\section*{One breaking site and four field laws}

I want the lifetime of a model SiN metal-insulator-metal capacitor at its use field $E=$ 2 MV/cm, starting from a stress at $E_s=$ 6 MV/cm. Four field laws are on my list: the $E$ law, the root-$E$ law, the power law and the $1/E$ law. I give all four the same lifetime and the same slope at $E_s$, and ask in which order their predictions fall at a lower field.

Conventions: $E>0$ is the magnitude of a uniform, constant field, $\ln$ is the natural logarithm, and temperature is the same at stress and use. The lifetime $t$ is the median time to failure, with $t=t_s$ at $E_s$. The slope at stress is
\begin{equation}
\gamma=-\left.\frac{d\ln t}{dE}\right|_{E_s}>0 ,
\qquad u=\frac{E}{E_s},\qquad \Gamma=\gamma E_s .
\label{eq:conv}
\end{equation}
Both $u$ and $\Gamma$ are pure numbers.

\section*{The smallest model}

I take one site with two states, intact (0) and broken (1). One state would leave no failure event, so two is the minimum. A broken site shorts the capacitor and does not heal. With a breaking rate $k(E)$ the probabilities obey
\begin{equation}
\frac{d}{dt'}\begin{pmatrix}p_0\\p_1\end{pmatrix}
=\begin{pmatrix}-k&0\\k&0\end{pmatrix}
\begin{pmatrix}p_0\\p_1\end{pmatrix},
\qquad p_0(0)=1,\quad p_1(0)=0 ,
\label{eq:master}
\end{equation}
where $t'$ is the running time. The solution is $p_0=e^{-kt'}$ and $p_1=1-e^{-kt'}$. Setting $p_1=1/2$ gives the median,
\begin{equation}
t(E)=\frac{\ln 2}{k(E)},\qquad
\ln\frac{t(E)}{t_s}=\ln\frac{k(E_s)}{k(E)} .
\label{eq:median}
\end{equation}
For another failed fraction $f$, with $0<f<1$, the numerator becomes $-\ln(1-f)$. It cancels in the ratio, so the extrapolation factor does not depend on the chosen fraction.

\section*{Matching the four laws}

I write $k_s=k(E_s)=\ln2/t_s$ and postulate four rates:
\begin{equation}
\begin{aligned}
k_1&=a_1e^{b_1E}, & k_2&=a_2e^{b_2\sqrt E},\\
k_3&=a_3(E/E_s)^n, & k_4&=a_4e^{-B/E}.
\end{aligned}
\label{eq:rates}
\end{equation}
By \eqref{eq:median} the slope of $\ln k$ is the negative of the slope of $\ln t$. At $E_s$ the four slopes of $\ln k$ are $b_1$, $b_2/(2\sqrt{E_s})$, $n/E_s$ and $B/E_s^2$. Equating each to $\gamma$ gives
\begin{equation}
b_1=\gamma,\qquad b_2=2\gamma\sqrt{E_s},\qquad n=\gamma E_s,\qquad B=\gamma E_s^2 .
\label{eq:slopes}
\end{equation}
Equating each rate at $E_s$ to $k_s$ then fixes the prefactors:
\begin{equation}
a_1=k_se^{-\Gamma},\qquad a_2=k_se^{-2\Gamma},\qquad a_3=k_s,\qquad a_4=k_se^{\Gamma}.
\label{eq:prefactors}
\end{equation}
No freedom is left. Inserting \eqref{eq:slopes} and \eqref{eq:prefactors} into \eqref{eq:median}, I get $\ln(t_i/t_s)=\Gamma L_i(u)$ with
\begin{equation}
L_1=1-u,\qquad L_2=2(1-\sqrt u),\qquad L_3=-\ln u,\qquad L_4=\frac1u-1 .
\label{eq:L}
\end{equation}
The indices 1 to 4 stand for the $E$, root-$E$, power and $1/E$ laws.

\section*{The order, gap by gap}

For $0<u<1$ I subtract neighbours:
\begin{equation}
\begin{aligned}
L_2-L_1&=(1-\sqrt u)^2,\\
L_3-L_2&=2\int_{\sqrt u}^{1}\left(\frac1x-1\right)dx,\\
L_4-L_3&=\int_u^1\left(\frac1{x^2}-\frac1x\right)dx .
\end{aligned}
\label{eq:gaps}
\end{equation}
The first line is a nonzero square. In the other two the integrand is positive for $x<1$. Hence
\begin{equation}
L_1<L_2<L_3<L_4\qquad(0<u<1).
\label{eq:order}
\end{equation}
Since $\Gamma>0$ and the exponential increases, the lifetimes follow the same order, $t_1<t_2<t_3<t_4$. The value of $\gamma$ sets how far apart they lie but cannot change their order.

The gap between the two outer laws has a short form,
\begin{equation}
L_4-L_1=\frac{(1-u)^2}{u},
\qquad
\frac{t_4}{t_1}=\exp\left[\Gamma\,\frac{(1-u)^2}{u}\right].
\label{eq:outer}
\end{equation}
It starts at second order in $1-u$, because value and slope were matched at $u=1$.

\section*{Numbers for the capacitor}

I assume a median life of 1000 s at stress and an assumed slope $\gamma=$ 2.5 cm/MV. The lifetimes below therefore belong to the model capacitor. The fields give $u=1/3$, and $\Gamma=$ 15.

\begin{center}
\begin{tabular}{lccc}
Law & $L_i$ & $\Gamma L_i$ & median life at use (s)\\
\hline
$E$ & 0.667 & 10 & 2.20 × 10⁷\\
root-$E$ & 0.845 & 12.7 & 3.21 × 10⁸\\
power & 1.10 & 16.5 & 1.43 × 10¹⁰\\
$1/E$ & 2 & 30 & 1.07 × 10¹⁶\\
\end{tabular}
\end{center}

The rows rise as \eqref{eq:order} requires. The last life exceeds the first by a factor of 4.85 × 10⁸.

Could a second stress field separate the outer laws? I try 5.5 MV/cm. There \eqref{eq:outer} gives $t_4/t_1=$ 1.12. The two laws nearly coincide at this field and part widely at use, although no parameter has changed between the two evaluations.

The field $E$ is varied in the plot of the four median lives, with $E_s=$ 6 MV/cm, $t_s=$ 1000 s and $\gamma=$ 2.5 cm/MV held fixed. The curves meet with a common slope at the stress field, still lie close together at the second stress field, and fan out towards the use field without crossing.

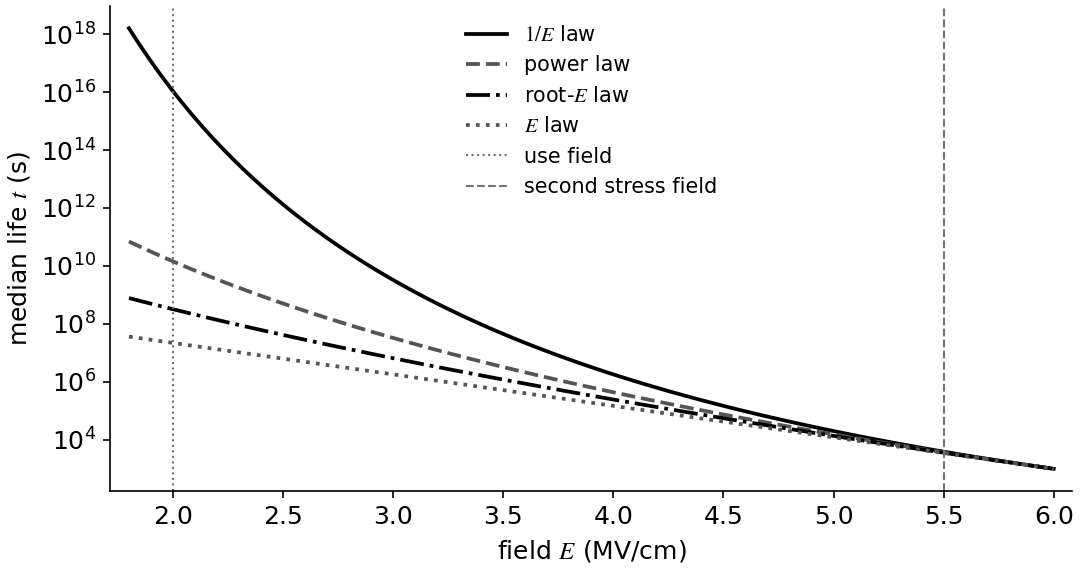

\section*{Turning the question round}

Suppose the required median life is $t_r=$ 1 × 10⁸ s. What field does each law allow? I define $Y=\ln(t_r/t_s)/\Gamma$, which is 0.768 here, and solve $L_i(u_i)=Y$:
\begin{equation}
u_1=1-Y,\qquad u_2=\left(1-\frac Y2\right)^2,\qquad u_3=e^{-Y},\qquad u_4=\frac1{1+Y}.
\label{eq:inverse}
\end{equation}
The first form needs $0<Y<1$ and the second $0<Y<2$, so that the field is positive and below $E_s$. Both conditions hold here. Each $L_i$ falls as $u$ rises. A law with a larger $L_i$ at every $u<1$ therefore reaches the value $Y$ at a higher field, and the allowed fields obey $u_1<u_2<u_3<u_4$.

\begin{center}
\begin{tabular}{lc}
Law & allowed field (MV/cm)\\
\hline
$E$ & 1.39\\
root-$E$ & 2.28\\
power & 2.78\\
$1/E$ & 3.39\\
\end{tabular}
\end{center}

At the use field the $E$ law rejects the model capacitor and the other three accept it. The decision turns on the choice of law, even though all four agree in life and slope at stress.

\section*{Comparison with the general statement}

How much of this depends on having one site? I first replace it by $N$ independent, identical sites and let the first break cause failure. The survival probability is $e^{-Nkt'}$ and the median is $\ln2/(Nk)$. The factor $N$ cancels between stress and use, so \eqref{eq:L} stands.

Next I allow any finite set of states, with failed states that are never left. Let every rate carry the same field factor $\kappa(E)$:
\begin{equation}
\frac{d\mathbf p}{dt'}=\kappa(E)\,M\,\mathbf p ,
\label{eq:network}
\end{equation}
with $M$ and $\mathbf p(0)$ independent of the field. In the variable $s=\kappa t'$ the field disappears. If the failed fraction reaches one half at $s=s_{1/2}>0$, the median is $t=s_{1/2}/\kappa(E)$, and
\begin{equation}
\frac{t(E)}{t_s}=\frac{\kappa(E_s)}{\kappa(E)} .
\label{eq:networkratio}
\end{equation}
This is the one-site ratio with $k$ replaced by $\kappa$. As a check I take a chain of three states with successive rates $\kappa$ and $2\kappa$. Starting in the first state, its failed fraction is $(1-e^{-\kappa t'})^2$, so $s_{1/2}=-\ln(1-1/\sqrt2)$. The failure-time distribution differs from that of the single site, but the extrapolation factor is the same.

The order itself needs no states at all. Let $g_i(E)=-d\ln t_i/dE$ be the local slope of law $i$. Integrating from $E$ up to $E_s$ gives
\begin{equation}
\ln\frac{t_i(E)}{t_s}=\int_E^{E_s}g_i(E')\,dE' ,
\qquad
\frac{g_i(E')}{\gamma}=1,\ w^{-1/2},\ w^{-1},\ w^{-2},
\quad w=\frac{E'}{E_s},
\label{eq:general}
\end{equation}
for $i=1,2,3,4$. For $w<1$ these slopes rise from left to right, and so do their integrals. The four cases are members of one family,
\begin{equation}
L^{(p)}(u)=\int_u^1x^{p-1}dx=\frac{1-u^p}{p},
\qquad L^{(0)}(u)=-\ln u ,
\label{eq:family}
\end{equation}
with $p=1,\ 1/2,\ 0,\ -1$. At fixed $x<1$ the integrand grows as $p$ falls, so the predicted life grows too. The one-site model reproduces this general statement for every $0<u<1$ and every $\gamma>0$.

The equal slopes do real work in the proof. Suppose I keep the common $t_s$ but give the $E$ and root-$E$ laws separate slopes $\gamma_1$ and $\gamma_2$ at $E_s$. Their order reverses when $\gamma_1L_1>\gamma_2L_2$, that is, when
\begin{equation}
\frac{\gamma_1}{\gamma_2}>\frac{2(1-\sqrt u)}{1-u}=\frac{2}{1+\sqrt u} .
\label{eq:reverse}
\end{equation}
At the use field the threshold is 1.27. For the $E$ and $1/E$ laws the same argument gives the threshold $L_4/L_1=1/u=3$. The rising order is thus a statement about laws matched in both lifetime and slope at the stress field, and under that premise it holds at every lower positive field.